Splitting error of diffusion and capture in a two-cell model

Continuum problem and convention

Let C(x, t) be the concentration of mobile phosphorus. A defect band captures it at the local rate k(x) ≥ 0, and captured phosphorus leaves C. With constant diffusivity D,

C_t = D C_xx − k(x) C.  (1)

Subscripts x and t denote derivatives. Write A for the operator D ∂²/∂x² and B for multiplication by −k(x), so that C_t = (A + B)C. Take x on a periodic interval, with k and the initial profile smooth. One time step has length τ. The split step applies the loss first and the diffusion second, each solved exactly:

S(τ) = exp(τA) exp(τB).

The unsplit solution operator is E(τ) = exp[τ(A + B)]. Errors are defined as split result minus unsplit result, from the same starting profile.

To second order in τ the two operators are

S = 1 + τ(A + B) + τ²(A²/2 + AB + B²/2) + O(τ³),
E = 1 + τ(A + B) + τ²(A² + AB + BA + B²)/2 + O(τ³).

Their difference is (τ²/2)(AB − BA) + O(τ³). Acting on C, the commutator gives

(AB − BA)C = −D(kC)_xx + kD C_xx = −D(k_xx C + 2k_x C_x).

The one-step error is therefore

SC − EC = −(Dτ²/2)(k_xx C + 2k_x C_x) + O(τ³).  (2)

Two cells suffice to show the origin of both terms and to sum the remaining orders in closed form.

The two-cell model

Cell 1 lies in the defect band and cell 2 beside it. Both have width h, and no flux crosses the outer faces. The flux from cell 1 to cell 2 is D(C₁ − C₂)/h. With r = D/h², the balance of each cell reads

dC₁/dt = r(C₂ − C₁) − k₁C₁,
dC₂/dt = r(C₁ − C₂) − k₂C₂.

These equations define the model, and errors below are measured against their own solution. Matrices are written row by row, with a semicolon between rows:

A = (−r, r; r, −r),  B = (−k₁, 0; 0, −k₂).

Let κ = (k₁ + k₂)/2 and δ = (k₁ − k₂)/2. Then k₁ = κ + δ and k₂ = κ − δ, and direct multiplication gives

(AB − BA)/2 = (0, rδ; −rδ, 0).  (3)

The commutator is antisymmetric, whereas A, B and A + B are symmetric.

Closed solution

The generator is A + B = −(κ + r)1 + M, with M = (−δ, r; r, δ). Since M² = (r² + δ²)1, the exponential series separates into even and odd powers. With ω = √(r² + δ²) and P(τ) = exp[−(κ + r)τ],

E(τ) = P(τ) (cosh ωτ − (δ/ω) sinh ωτ, (r/ω) sinh ωτ; (r/ω) sinh ωτ, cosh ωτ + (δ/ω) sinh ωτ).  (4)

The diffusion substep alone is

exp(τA) = exp(−rτ) (cosh rτ, sinh rτ; sinh rτ, cosh rτ).

The loss substep multiplies C₁ by exp[−(κ + δ)τ] and C₂ by exp[−(κ − δ)τ]. Their product is

S(τ) = P(τ) (e^(−δτ) cosh rτ, e^(δτ) sinh rτ; e^(−δτ) sinh rτ, e^(δτ) cosh rτ).  (5)

E is symmetric and S is not, unless rδ = 0. Half the difference of the off-diagonal elements of S is

(S₁₂ − S₂₁)/2 = P(τ) sinh rτ sinh δτ = rδτ² + O(τ³).  (6)

The symmetric part of S agrees with E through second order, so (6) carries the whole leading error:

error in cell 1 = rδτ² C₂ + O(τ³),
error in cell 2 = −rδτ² C₁ + O(τ³).  (7)

For δ > 0 the split step leaves too much mobile phosphorus in the defect band and too little beside it, at this order and for positive concentrations. The sum over both cells is in error by rδτ²(C₂ − C₁). If the band is already depleted, C₂ > C₁, the split step thus captures too little in total at this order. Exchanging the two substeps reverses the sign of the commutator and of all these leading errors.

For equal capture rates δ = 0 and ω = r. Equations (4) and (5) then coincide, so the splitting error vanishes at every order in τ. The same holds for (1) with uniform k, because multiplication by a constant commutes with A.

Comparison with the general statement

For a row of equal cells, let j run over the neighbours of cell i. The matrix commutator gives

[(AB − BA)C]ᵢ = −r Σⱼ (kⱼ − kᵢ)Cⱼ
= −(D/h²)[Cᵢ Σⱼ (kⱼ − kᵢ) + Σⱼ (kⱼ − kᵢ)(Cⱼ − Cᵢ)].  (8)

The first sum, divided by h², is the discrete second derivative of k. The second is a sum of products of differences. An interior cell has two neighbours. For smooth k and C, each neighbour's product divided by h² tends to k_x C_x as h → 0, and the two together give 2k_x C_x. Equation (8) then becomes −D(k_xx C + 2k_x C_x), in agreement with (2). The factor 2 counts the two neighbours.

In the two-cell model each cell has one neighbour. For cell 1, multiplying (8) by τ²/2 gives

rδτ² C₁ + rδτ² (C₂ − C₁) = rδτ² C₂.

The first term on the left is the counterpart of k_xx C, the second that of 2k_x C_x. Their sum is the result (7).

Symmetric splitting

Apply half of the loss, the full diffusion, and the other half of the loss:

W(τ) = exp(τB/2) exp(τA) exp(τB/2).

Its second-order coefficient is A²/2 + (AB + BA)/2 + B²/2 = (A + B)²/2, the same as that of E. The error of order τ² is therefore absent, both for (1) and for the cells. In the two-cell model,

W(τ) = P(τ) (e^(−δτ) cosh rτ, sinh rτ; sinh rτ, e^(δτ) cosh rτ).  (9)

This matrix is symmetric, so the antisymmetric part (6) is gone. Expanding (9) and (4) to third order gives

symmetric error in cell 1 = −τ³(r²δ C₁/3 + rδ² C₂/6) + O(τ⁴).  (10)

Numbers

The following values are assumed for a model of phosphorus capture in germanium, and the results are those of the model: D = 10⁻¹⁴ cm²/s, h = 10 nm, k₁ = 0.05 s⁻¹, k₂ = 0.01 s⁻¹, C₁ = 2 × 10¹⁹ cm⁻³ and C₂ = 6 × 10¹⁹ cm⁻³. They give r = 0.0100 s⁻¹, δ = 0.0200 s⁻¹ and ω = 0.0224 s⁻¹.

The errors in cell 1 after one step, from (4), (5) and (9), are as follows. The leading value is rδτ²C₂.

τ = 4 s
  split error: 1.67 × 10¹⁷ cm⁻³
  leading value: 1.92 × 10¹⁷ cm⁻³
  split error / leading value: 0.872
  symmetric error: −2.88 × 10¹⁵ cm⁻³

τ = 2 s
  split error: 4.48 × 10¹⁶ cm⁻³
  leading value: 4.80 × 10¹⁶ cm⁻³
  split error / leading value: 0.934
  symmetric error: −3.92 × 10¹⁴ cm⁻³

τ = 1 s
  split error: 1.16 × 10¹⁶ cm⁻³
  leading value: 1.20 × 10¹⁶ cm⁻³
  split error / leading value: 0.966
  symmetric error: −5.11 × 10¹³ cm⁻³

The ratio of split error to leading value moves closer to 1 with each halving of τ. The last halving divides the split error by 3.87 and the symmetric error by 7.67. The leading powers τ² and τ³ give 4 and 8. At the smallest step, (10) predicts a symmetric error of −5.33 × 10¹³ cm⁻³.

The plot below shows the magnitudes of both one-step errors in cell 1 against τ, together with their leading terms from (7) and (10), for the same assumed values of D, h, k₁, k₂, C₁ and C₂. Each error approaches its leading term as τ decreases and falls below it at larger steps. The symmetric error is the smaller one over the whole range shown, and it drops more steeply as the step is shortened.

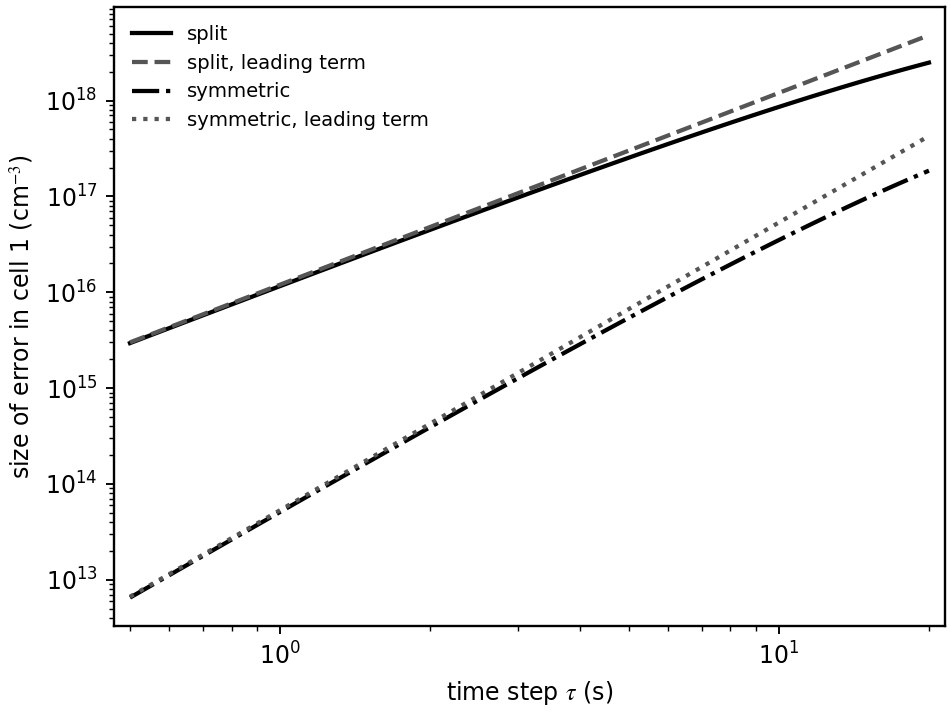

Accumulation over a run

The two splittings are related by an identity:

S(τ) = exp(−τB/2) W(τ) exp(τB/2).

In a product of N steps the inner factors cancel, which leaves

S(τ)^N = exp(−τB/2) W(τ)^N exp(τB/2).  (11)

Let T = Nτ be fixed. For the two cells with nonnegative capture rates, neither W nor E increases the sum |C₁| + |C₂|. The N local errors of order τ³ in W therefore add up to at most order τ², so W^N = E(T) + O(τ²). Expanding the outer factors in (11) gives

S(τ)^N − E(T) = (τ/2)[E(T)B − BE(T)] + O(τ²).

With (4), the accumulated error in cell 1 is

τδ P(T) (r/ω) sinh(ωT) C₂ + O(τ²).  (12)

For N = 1 and small τ this reduces to rδτ²C₂, the one-step result. Eight steps of 1 s with the same assumed values give an error of 7.05 × 10¹⁶ cm⁻³ in cell 1, and the leading term of (12) gives 7.01 × 10¹⁶ cm⁻³.

Equation (11) also shows how to remove the first-order error of a run in the two-cell model. Apply exp(τB/2) once before the first split step's diffusion in place of the full loss, keep full loss substeps between successive diffusion substeps, and apply exp(τB/2) once after the last diffusion. The resulting product is W(τ)^N, with an accumulated error of order τ².